# Exponent from a Nodal Line

A Gaussian charge density $e^{-pr^2}$ produces the potential $V=(2\pi/p)\,F_0(pR^2)$ at displacement $\mathbf R=(X,Y,Z)$ from its centre, where $F_0$ is the zeroth Boys function. The Hermite Coulomb integral $R_{200}=\partial_X^2F_0(pR^2)$ changes sign across a surface. The figure shows the cut of that surface with the plane $Z=0$, calculated for three exponents and for a point charge.

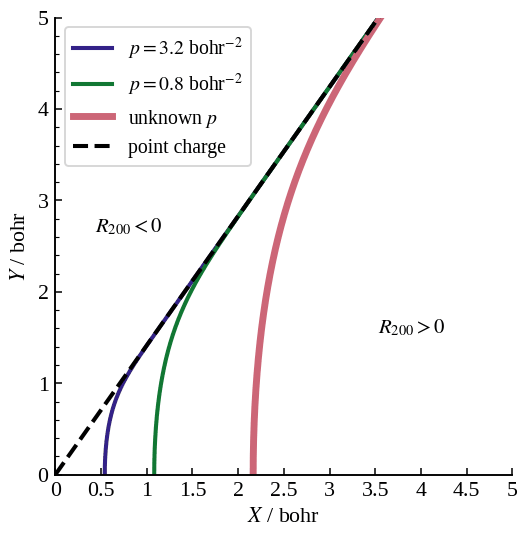

## Exercise

1. Determine the unknown $p$. Which part of the salmon line should you use, and why?
2. Find $R_{020}$ where the salmon line meets the $X$ axis, without evaluating any Boys function.

## Solution

**1.** $F_0$ depends on position only through $\sqrt p\,\mathbf R$. Changing $p$ therefore rescales the whole nodal line, with every length proportional to $p^{-1/2}$.

The dashed line is straight through the origin, so rescaling leaves it unchanged: it carries no information about $p$. Each solid line joins it once the Gaussian's charge is almost entirely enclosed. The information lies in the bend, and most conveniently in the foot on the $X$ axis.

The green foot is at about 1.1 bohr and the salmon foot at about 2.2 bohr, a ratio of 2. Hence

$$p=\frac{0.8}{2^2}=0.2\ \text{bohr}^{-2}.$$

The dark blue foot provides an independent check: its distance from the origin must be a quarter of the salmon one, since $\sqrt{3.2/0.2}=4$.

**2.** Poisson's equation, $\nabla^2V=-4\pi e^{-pR^2}$, divided by $2\pi/p$ gives

$$R_{200}+R_{020}+R_{002}=-2p\,e^{-pR^2}.$$

At the foot, $R_{200}=0$. On the $X$ axis the $Y$ and $Z$ directions are equivalent, so the other two terms are equal:

$$R_{020}=-p\,e^{-pX^2}\approx-0.2\,e^{-0.2\times2.2^2}\approx-0.08\ \text{bohr}^{-2}.$$

The foot thus yields both the exponent and the transverse curvature of $F_0$ there.